# What sets the dielectric gain of dilute needles

Spheroidal needles of aspect ratio $r$ and permittivity $\varepsilon_i$ fill a small volume fraction $f$ of a matrix with permittivity $\varepsilon_m$. To first order in $f$, linear electrostatics gives $\varepsilon_{\rm eff}/\varepsilon_m=1+Kf$. For aligned needles,

$$K=\frac{x-1}{1+N(x-1)},\qquad x=\frac{\varepsilon_i}{\varepsilon_m},$$

where $N$ is the depolarization factor along the field. The dotted lines mark rough values for barium titanate in silicone rubber, with $\varepsilon_m=3$.

1. **Start at the right edge, where the curves are flat.** There $K\to1/N$, so only geometry remains. The three depolarization factors of a body sum to one. A long needle has little along its axis, which leaves nearly ½ for each transverse direction and a ceiling near 2. Curve D is therefore the field across the needles.

2. **Build the random case from two others.** Random orientation weights the axial response by ⅓ and the transverse response by ⅔. Take a third of the highest plateau and add 1.4 for the transverse part: the sum picks out one of the two middle curves. The other must be $r=6$, along the field.

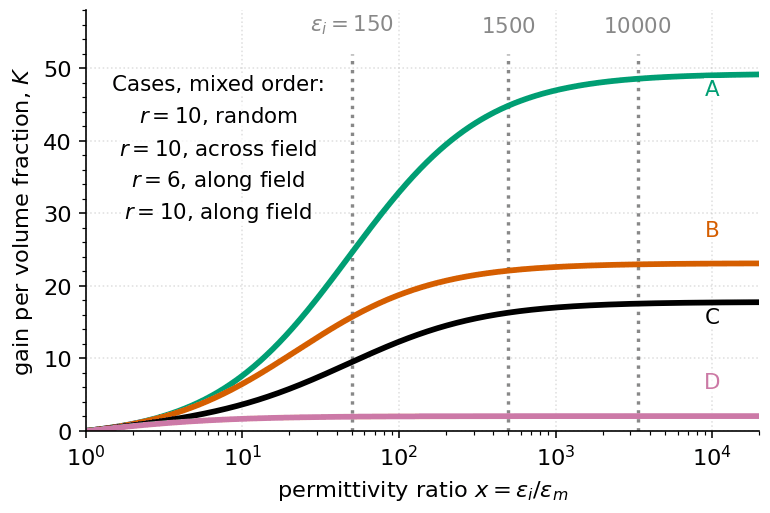

3. **Move to the left, below $x\approx5$.** A and B nearly coincide. Here $N(x-1)$ is small for both, so $K\approx x-1$ and the needle's material sets the gain. In this range, lengthening an aligned needle from $r=6$ to $r=10$ gains little.

4. **Follow A from one dotted line to the next.** The first tenfold rise in $\varepsilon_i$ nearly doubles $K$; the step from 1500 to 10000 adds only about 8%. The scale is $x-1=1/N$, where $K$ is half its limit. For A this falls close to the first dotted line. For B, with its larger $N$, it lies further left.

5. **Carry A's height at the first dotted line across to B's plateau.** The comparison ranks two ways of improving an $r=6$ needle with $\varepsilon_i=150$: stretching it to $r=10$ does more than any increase in its permittivity. Depolarization caps the second route.

6. **Compare A with C at the middle line.** Losing alignment costs a factor of about 2.8, more than the factor of 2 between A and B. The transverse directions carry most of the orientational weight but respond weakly. Raising $\varepsilon_i$ cannot repair this, since D is already almost flat at the first dotted line.

7. **Convert to a real loading.** At $f=0.002$ and $\varepsilon_i=1500$, aligned $r=10$ needles raise the permittivity by about 9%, random ones by about 3%. These slopes hold only while the needles are well separated: for $r=10$, $f$ must stay well below $\pi/(6r^2)\approx0.005$, where there is already one needle per cubed needle length.